A transistor switches on at its threshold voltage, and two transistors built to the same design differ slightly in it. One cause is chance: the acceptor atoms in the depleted layer under the gate sit at random places, so their number varies from device to device. Emre and Nalani are looking at a first-order analytic estimate of this effect for a silicon-like transistor 170 nm wide. On the left is a slice covering 20 nm of that width $W$; on the right is how much each nanometre of depth adds to the threshold variance of the whole device.

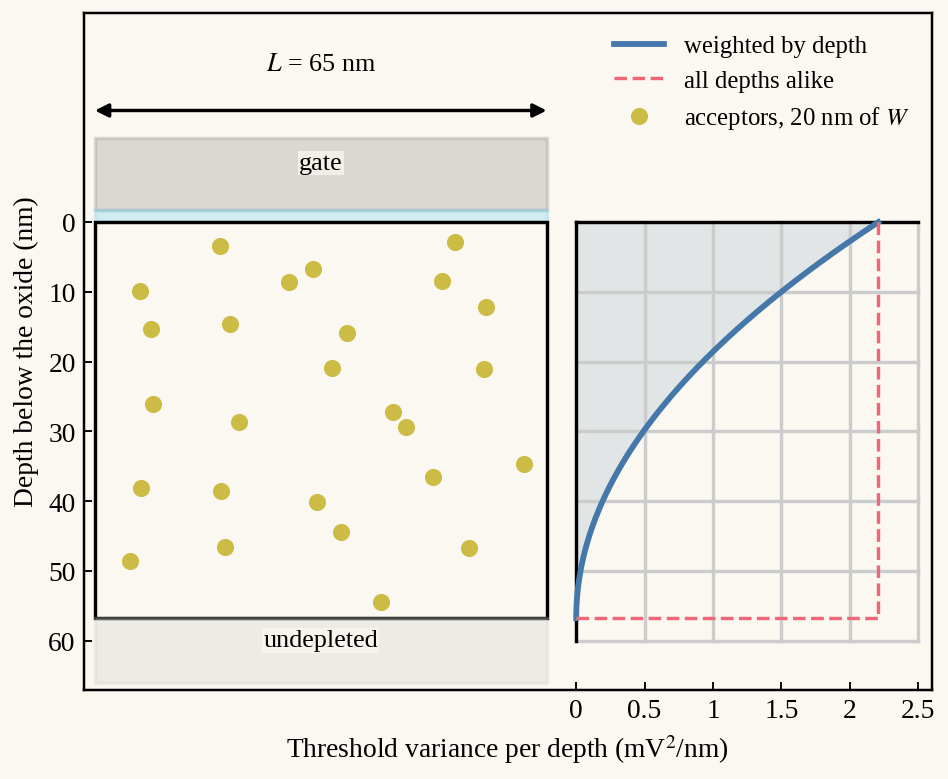

**Emre:** The blue curve shows the doping profile. Plenty of acceptors near the oxide, hardly any at the bottom, so the variance dies out with depth.

**Nalani:** I think the doping is uniform, and the curve shows how much an acceptor counts.

**Emre:** Either would give a falling curve.

**Nalani:** Then use the left side. Count the yellow dots between 0 and 20 nm, then those between 20 and 40 nm.

**Emre:** One sits right on the 40 nm line. Apart from that one, the two counts are the same. And the blue curve has dropped a lot between those two strips. All right, it can't be the doping. So why does a deep acceptor count for less?

**Nalani:** Its negative charge has to be balanced by charge elsewhere. Close to the oxide, nearly all of that comes from the gate, so the gate voltage must change. Close to the undepleted region, most of it comes from there, by a small shift of the layer's lower edge. The gate's share falls linearly with depth, from one to zero.

**Emre:** Linearly? The curve is bent.

**Nalani:** Variance takes the square of the share. Halfway down, the share is a half, so the curve should be at a quarter of its top value. Check it at 28 nm.

**Emre:** It fits. Can we get the actual spread in millivolts from this? It isn't on any axis.

**Nalani:** Chance variations at different depths are independent, so their variances add. We need the area between the blue curve and the vertical axis. Cut it into three strips, each 20 nm thick, and read the curve in the middle of each: at the grid lines for 10, 30 and 50 nm.

**Emre:** The three readings add up to about 2 mV²/nm. Times 20 nm, that's 40 mV². The square root gives a standard deviation of about 6.3 mV.

**Nalani:** And with the dashed line, where every depth counts fully?

**Emre:** A rectangle: 2.2 mV²/nm times 57 nm, about 125 mV², so roughly 11 mV. The weighting nearly halves the spread.

**Nalani:** Now suppose that in part of the layer you could give every device the same number of acceptors, at the same depths, without changing the average doping. That part would then add no variance. You may choose the top 20 nm or everything below it.

**Emre:** Everything below is almost two thirds of the layer, so almost two thirds of the acceptors. But then the top strip is still random. Its reading, at the 10 nm line, times 20 nm gives 30 mV². That leaves 5.5 mV. All that control, and the spread falls by less than 1 mV!

**Nalani:** And the other choice?

**Emre:** Only the lower two strips stay random: 10 mV², about 3.2 mV. So controlling roughly a third of the acceptors halves the spread, provided it's the third next to the oxide.

**Nalani:** That's for the dopants' part alone. Grains in the metal gate and rough gate edges add variance of their own, which no control of the acceptors would remove.

The calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
